PROBLEM

A heterojunction bipolar transistor has a SiGe:C base layer with substitutional carbon at C_C = 10²⁰ cm⁻³. The carbon plateau is 40 nm thick and lies below a carbon-free cap. A boron profile sits in the middle of the plateau. It is Gaussian, with peak concentration 10¹⁹ cm⁻³ and standard deviation σ₀ = 3 nm. The structure is annealed at 900 °C for t = 60 s in an inert ambient.

The following values at the anneal temperature are assumed parameters of a model, the same in silicon and in SiGe:
- self-interstitial diffusivity D_I = 10⁻⁶ cm²/s
- equilibrium self-interstitial concentration C_I* = 10¹¹ cm⁻³
- diffusivity of interstitial carbon D_i = 10⁻⁵ cm²/s
- carbon diffusivity at interstitial equilibrium D_C* = 5 × 10⁻¹⁴ cm²/s
- boron diffusivity at interstitial equilibrium D_B* = 10⁻¹⁵ cm²/s
- thickness of each edge of the carbon plateau ℓ = 5 nm
- depth H = 1000 nm of a plane that no interstitial crosses

Find:
(a) the interstitial supersaturation s_I = C_I/C_I* in the plateau;
(b) the carbon concentrations at which the boron diffusivity falls to 1/2 and to 1/10 of D_B*;
(c) the standard deviation of the boron profile after the anneal, with and without carbon.

Premises: Carbon moves only as interstitial carbon C_i, formed by the kick-out reaction C_s + I ⇌ C_i, which is in local equilibrium. All mobile species are neutral and dilute. Vacancies, clusters and extended defects take no part. The surface holds s_I = 1. Boron moves only as boron-interstitial pairs, also in local equilibrium, and is first treated as a trace.

SOLUTION, WITH COMMENTS IN THE MARGIN

[1] Beside "D_C*": what does the star mean?

Mass action for the kick-out reaction gives C_i = K C_C C_I, where K is the equilibrium constant. At s_I = 1 the mobile carbon is K C_C C_I*. The star denotes this reference state, and the carbon diffusivity there is defined by

D_C* = D_i K C_I*.

At any other supersaturation, therefore,

D_i C_i = s_I D_C* C_C.

The product D_i C_i has the unit (cm²/s)(cm⁻³) = cm⁻¹ s⁻¹, the same as D_I C_I. The two can be added.

[2] Beside "add the continuity equations": which ones?

Let r be the net rate of the forward reaction per volume, and x the depth. Then

∂C_C/∂t = −r
∂C_I/∂t = D_I ∂²C_I/∂x² − r
∂C_i/∂t = D_i ∂²C_i/∂x² + r.

The forward reaction removes one I and creates one C_i. Adding the second and third equations cancels r:

∂(C_I + C_i)/∂t = ∂²u/∂x², with u = D_I C_I + D_i C_i.

Substitutional carbon does not appear in the stored amount on the left. It enters u through mass action:

u = s_I (D_I C_I* + D_C* C_C).

[3] Beside "quasi-steady state, hence uniform": one step is missing.

Setting the left side to zero gives ∂²u/∂x² = 0. This makes u linear in depth, not yet uniform. The slope of u is minus the combined flux of I and C_i. At depth H that flux is zero, so the slope is zero everywhere between the surface and H.

The surface then fixes the constant. There C_C = 0 and s_I = 1, so u = D_I C_I*. Hence

s_I (D_I C_I* + D_C* C_C) = D_I C_I*

s_I = 1/(1 + a), with a = D_C* C_C/(D_I C_I*).

[4] Beside "quasi-steady": how long does it take to get there?

Hold the carbon profile fixed and let y = u − D_I C_I* be the deviation from the steady solution. With g = (C_I + C_i)/u, the sum equation reads

g ∂y/∂t = ∂²y/∂x², with y = 0 at the surface and ∂y/∂x = 0 at H.

The supersaturation cancels in g, so g depends on the carbon profile alone. Since u weights C_I by D_I and C_i by D_i, g is at most 1/D_min, where D_min is the smaller of the two diffusivities. Here D_min = D_I.

Multiply by y and integrate over depth. Integration by parts gives

(1/2) d/dt ∫ g y² dx = −∫ (∂y/∂x)² dx.

Wirtinger's inequality for these boundary conditions states ∫ (∂y/∂x)² dx ≥ (π/2H)² ∫ y² dx. Together with y² ≥ D_min g y², it follows that the root of ∫ g y² dx decays at least as fast as exp(−t/τ), with

τ = 4H²/(π² D_min) = 0.00405 s.

The time for carbon to diffuse across an edge, taken with the full D_C*, is

ℓ²/D_C* = 5.00 s.

This is more than a hundred times τ. The interstitials therefore adjust to the carbon profile of the moment.

[5] Beside "insert the numbers": part (a).

The two transport capacities are

D_I C_I* = (10⁻⁶ cm²/s)(10¹¹ cm⁻³) = 1.00 × 10⁵ cm⁻¹ s⁻¹
D_C* C_C = (5 × 10⁻¹⁴ cm²/s)(10²⁰ cm⁻³) = 5.00 × 10⁶ cm⁻¹ s⁻¹.

Their ratio is a = 50.0, a pure number, and

s_I = 1/(1 + 50.0) = 0.0196.

The self-interstitial concentration in the plateau is C_I = s_I C_I* = 1.96 × 10⁹ cm⁻³. Interstitial carbon follows from comment [1]:

C_i = s_I D_C* C_C/D_i = 9.80 × 10⁹ cm⁻³.

This is less than one billionth of C_C, so substitutional and total carbon need not be distinguished in the plateau.

[6] Beside "out-diffusion of carbon causes the undersaturation": where is the out-diffusion in the formula?

It is in the balance of the two fluxes. From comment [3], D_C* C_C s_I = D_I C_I* (1 − s_I). The carbon flux is therefore

J_C = −∂(D_C* C_C s_I)/∂x = D_I C_I* ∂s_I/∂x,

and the self-interstitial flux is

J_I = −D_I C_I* ∂s_I/∂x = −J_C.

For every carbon atom that leaves the layer as C_i, one self-interstitial enters. Outward from the plateau s_I rises, so J_C points outward and J_I inward. The gradient of s_I is what drives the supply of self-interstitials.

[7] Beside "C_C is constant": does the plateau survive the anneal?

Averaging J_C over an edge of thickness ℓ, across which s_I rises from its plateau value to 1, gives the magnitude

D_I C_I* (1 − s_I)/ℓ = 1.96 × 10¹¹ cm⁻² s⁻¹.

At this flux the two edges together pass 5.88 % of the plateau's carbon in 60 s. A broader edge has a larger ℓ and hence a smaller mean flux.

Inside the plateau, carbon is slowed twice. Differentiating s_I C_C with respect to C_C, while s_I follows the carbon, gives

J_C = −D_C* s_I² ∂C_C/∂x.

One factor s_I comes from the lower fraction of mobile carbon. The other comes from s_I falling where C_C rises. A small ripple on the plateau thus spreads with the diffusivity D_C* s_I² = 1.92 × 10⁻¹⁷ cm²/s. In part (c) the plateau concentration is held at its initial value.

[8] Beside "boron diffusion is suppressed once D_C* C_C exceeds D_I C_I*": is there a threshold?

There is none. Mass action for the boron-interstitial pairs makes their concentration proportional to s_I C_B, where C_B is the boron concentration, so

J_B = −D_B* ∂(s_I C_B)/∂x.

Where s_I is uniform this is Fick's law with D_B = s_I D_B*. The reduction factor is

D_B*/D_B = 1 + a,

which grows linearly with carbon from the first atom on. Equality of the two transport capacities marks the point where D_B is halved.

For part (b), solve 1/(1 + a) = f for the carbon concentration:

C_C = (1/f − 1) D_I C_I*/D_C*.

For f = 1/2 this gives 2.00 × 10¹⁸ cm⁻³, and for f = 1/10 it gives 1.80 × 10¹⁹ cm⁻³. The base layer lies above both values.

The plot below shows D_B/D_B* = 1/(1 + a) against the carbon concentration, with D_I C_I* = 1.00 × 10⁵ cm⁻¹ s⁻¹ and D_C* = 5 × 10⁻¹⁴ cm²/s held fixed, together with its limits 1 for small a and 1/a for large a. The limits meet in a corner where the two transport capacities are equal, but the full curve passes smoothly below it, at one half.

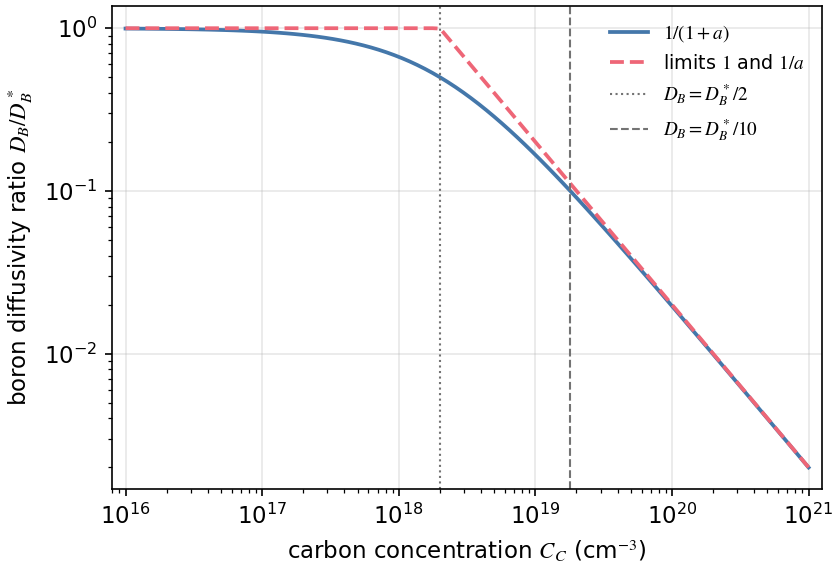

[9] Beside "multiply D_B by s_I": what changes at the edges of the layer?

Expanding the boron flux gives two terms:

J_B = −s_I D_B* ∂C_B/∂x − D_B* C_B ∂s_I/∂x.

The second term carries boron toward lower s_I, which means into the carbon-rich layer. It vanishes in the plateau, where s_I is uniform. Part (c) uses the first term alone because the boron profile is treated as lying within the plateau.

[10] Beside "the profile broadens less": part (c).

For a constant diffusivity D, a Gaussian stays Gaussian and its variance grows by 2Dt:

σ² = σ₀² + 2 D t.

Without carbon, s_I = 1 and D = D_B*. The added variance is

2 D_B* t = 2 (10⁻¹⁵ cm²/s)(60 s) = 1.20 × 10⁻¹³ cm² = 12.0 nm²,

and σ = 4.58 nm.

With carbon, D = s_I D_B* = 1.96 × 10⁻¹⁷ cm²/s. The added variance is 0.235 nm², and σ = 3.04 nm.

The variances add, not the widths. The added variance falls by the factor 1 + a = 51.0, while the diffusion length √(2Dt) falls by its square root, 7.14.

[11] Beside "boron is a trace": what if it is not?

Boron-interstitial pairs carry interstitials too. Pair formation consumes one I and creates one pair, so the pairs join the sum in comment [2] and add s_I D_B* C_B to u. With no boron at the surface, the same steps give

s_I = 1/(1 + a + b), with b = D_B* C_B/(D_I C_I*).

At the boron peak b = 0.100. Including it lowers s_I there by the fraction b/(1 + a + b), which is 0.196 %.

RESULTS FOR THE MODEL

(a) s_I = 0.0196 in the plateau.
(b) D_B is halved at C_C = 2.00 × 10¹⁸ cm⁻³ and reduced to one tenth at 1.80 × 10¹⁹ cm⁻³.
(c) σ grows from 3 nm to 3.04 nm with carbon, and to 4.58 nm without it.